SOLUTION KEY: The recombination ceiling on F₂ dissociation and its assumption of first-order loss

Question (20 marks)

A stirred remote plasma source is fed with F₂ highly diluted in Ar. Electrons dissociate F₂ with frequency a = k n_e, and F atoms recombine to F₂ on the tube wall with first-order frequency w. At residence time t the dissociated fraction is

X₀ = a t / (1 + (a + w) t),

which stays below the ceiling a/(a + w).

(a) Derive X₀ and mark the step that uses first-order loss. (4 marks)
(b) Add the gas-phase reaction F + F + M → F₂ + M and find the new steady state. (4 marks)
(c) Derive the first correction to X₀ and to the ceiling, with a bound on the error. (5 marks)
(d) Evaluate the correction for a model sapphire microwave tube at high electron density. (4 marks)
(e) Find the pressure at which the correction doubles the F₂ left at the ceiling. (3 marks)

Conventions. The densities of F₂ and F in the tube are n₂ and n₁. The feed would have F₂ density n₀ at the pressure and temperature of the tube. The residence time t is the plasma volume divided by the feed's volume flow at those same conditions. One dissociation event yields two F atoms, and k n_e n₂ counts events per volume and time. The fraction X is the share of fed F₂ that leaves as atoms. The quantities k, n_e and w do not depend on t.

Solution (a): where first-order loss enters

High dilution makes the outlet volume flow equal to the inlet volume flow. Stirring makes the outlet densities equal to those in the tube. The steady balances are then

F₂: (n₀ − n₂)/t − a n₂ + (w/2) n₁ = 0
F: −n₁/t + 2a n₂ − w n₁ = 0.

The factor 1/2 appears because one lost atom returns half a molecule. Twice the first balance plus the second gives n₁ + 2n₂ = 2n₀, the conservation of fluorine. Hence n₁ = 2n₀X and n₂ = n₀(1 − X). Dividing the F balance by 2n₀ gives

a(1 − X) = (w + 1/t) X.

Its solution is X₀ = a/S with S = a + w + 1/t, which is the stated formula. As t grows, S falls towards a + w, and X₀ rises towards a/(a + w).

The assumption sits in the term w n₁. Because this term is proportional to n₁, the feed density n₀ cancels on division. At fixed a and w, the ceiling is therefore independent of n₀.

Solution (b): loss of second order in F

Let three-body recombination occur k₃ N n₁² times per volume and time, where N is the total gas density. Every gas particle is taken to serve as third body M with the same k₃. Each event removes two atoms and forms one molecule, so the F balance becomes

−n₁/t + 2a n₂ − w n₁ − 2k₃ N n₁² = 0.

The F₂ balance gains +k₃ N n₁², so fluorine conservation is unchanged. Inserting n₁ = 2n₀X and dividing by 2n₀ gives

b X² + S X − a = 0, with b = 4 k₃ N n₀.

The product of the two roots is −a/b, which is negative, so there is one positive root:

X = 2a / (S + √(S² + 4ab)).

Differentiating the quadratic gives dX/dS = −X/(S + 2bX), which is negative. Since S falls as t grows, X still rises with residence time. Its new ceiling follows from S = a + w:

X_c = 2a / (a + w + √((a + w)² + 4ab)).

For b > 0 this lies below a/(a + w). The original ceiling remains an upper bound, but it is no longer the value approached at long residence.

Solution (c): the first correction

Write X = r X₀ and ε = ab/S². The quadratic becomes

r = 1 − ε r².

Setting r = 1 on the right gives r ≈ 1 − ε, and therefore

X ≈ X₀ − b X₀²/S.

For the error, take 0 < ε < 1. The equation shows r < 1, hence r > 1 − ε. Putting this lower bound back on the right gives r < 1 − ε(1 − ε)², which is less than 1 − ε + 2ε². The first-order value of X is thus too low, by less than 2ε²X₀.

At the ceiling, S = a + w, and the drop is

Δ = a² b / (a + w)³.

Its derivative with respect to a is a b (2w − a)/(a + w)⁴. The drop is largest at a = 2w and shrinks when the electron density is raised beyond that point.

The undissociated fraction behaves differently. Without the volume reaction it is w/(a + w) at the ceiling. The correction raises it by the relative amount

ρ = Δ (a + w)/w = (b/w) [a/(a + w)]².

For a → ∞ this tends to b/w. High electron density therefore suppresses the change in X but not the relative change in leftover F₂. Both recombination paths feed F₂ back, and the same dissociation frequency a removes what either path returns.

Solution (d): size in the sapphire tube

The gas is at 600 K and 5 torr, with 2 % F₂ in the feed. The tube radius is R = 1 cm, and the F atom has mass m = 19 amu.

The following are assumed parameters of the model:
n_e = 10¹² cm⁻³
k = 10⁻⁹ cm³/s
k₃ = 5 × 10⁻³⁴ cm⁶/s
γ = 10⁻⁴, the probability that an F atom striking the sapphire recombines.

Step 1, wall frequency. For a Maxwell distribution the flux onto a wall is n₁v̄/4, with v̄ = √(8k_BT/(πm)). Counting the side wall alone, a long tube has area per volume 2/R. Stirring keeps n₁ uniform up to the wall, so

w = γ v̄/(2R) = 4.09 s⁻¹.

Step 2, dissociation frequency.

a = k n_e = 1000 s⁻¹.

Step 3, volume term. The ideal gas law gives N = p/(k_BT) = 8.05 × 10¹⁶ cm⁻³. With feed fraction y, n₀ = yN, and

b = 4 k₃ y N² = 0.259 s⁻¹.

Step 4, ceiling.

Without the volume reaction: a/(a + w) = 0.995928
First correction: −Δ = −2.56 × 10⁻⁴
Corrected ceiling: 0.995672
Full root of the quadratic: 0.995672

The dissociated fraction falls by 0.0257 % of its value. The undissociated fraction rises by ρ = 6.28 % of its value. The second figure is the larger one, because the same Δ is compared with a smaller quantity.

Step 5, dependence on electron density. With all other parameters held fixed:

n_e = 1.00 × 10¹¹ cm⁻³: Δ = 0.00230, ρ = 5.85 %
n_e = 10¹² cm⁻³: Δ = 2.56 × 10⁻⁴, ρ = 6.28 %
n_e = 1.00 × 10¹³ cm⁻³: Δ = 2.59 × 10⁻⁵, ρ = 6.33 %
Limit of large n_e: Δ → 0, ρ → b/w = 6.34 %

The drop Δ peaks at a = 2w and then falls as n_e grows, whereas the relative rise ρ in leftover F₂ levels off at b/w. Both first-order ceiling corrections are plotted as fractions against n_e, with the gas held at 600 K and 5 torr, 2 % F₂ in the feed, and all other parameters of the model tube unchanged.

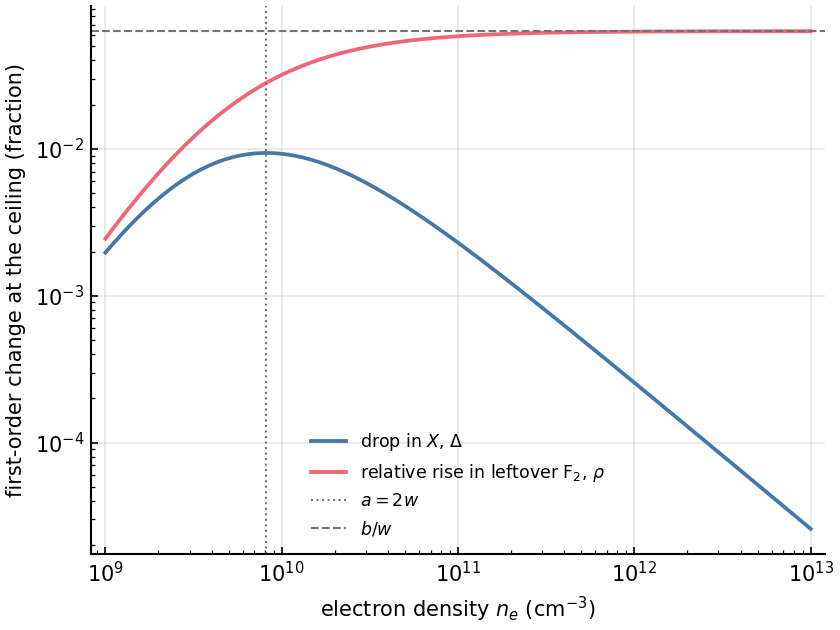

Check on the dilution premise. Dissociation adds particles, so at fixed pressure and temperature the outlet volume flow is larger than the inlet flow by the factor 1 + yX. Then n₁ = 2n₀X/(1 + yX), n₂ = n₀(1 − X)/(1 + yX), and the balance reads

a(1 − X) = wX + X(1 + yX)/t + bX²/(1 + yX).

The outflow term vanishes as t → ∞. What remains at the ceiling is a reduction of b by a fraction smaller than y. The size found for the ceiling correction therefore survives at the stated feed composition.

Solution (e): pressure that doubles the leftover F₂

Hold T, y, R, γ, k, n_e and k₃ fixed. Then w and a do not depend on pressure, while b grows as p². The ratio of the two recombination coefficients is

b/w = 8 k₃ y N² R/(γ v̄).

To first order the leftover F₂ doubles when ρ = 1. Since ρ is proportional to p², the required pressure is

p₂ = p/√ρ = 19.9 torr,

with ρ taken from part (d). At p₂ the full root gives an undissociated fraction 1.992 times the value w/(a + w), which confirms the first-order estimate.

Final answer. At fixed a and w, first-order loss is the step that removes the feed density from the ceiling. With three-body recombination included, the ceiling becomes, to first order in b,

X_c ≈ a/(a + w) − a²b/(a + w)³, b = 4k₃yN².

In the model tube the drop in X is 2.56 × 10⁻⁴, and the leftover F₂ rises by 6.28 %.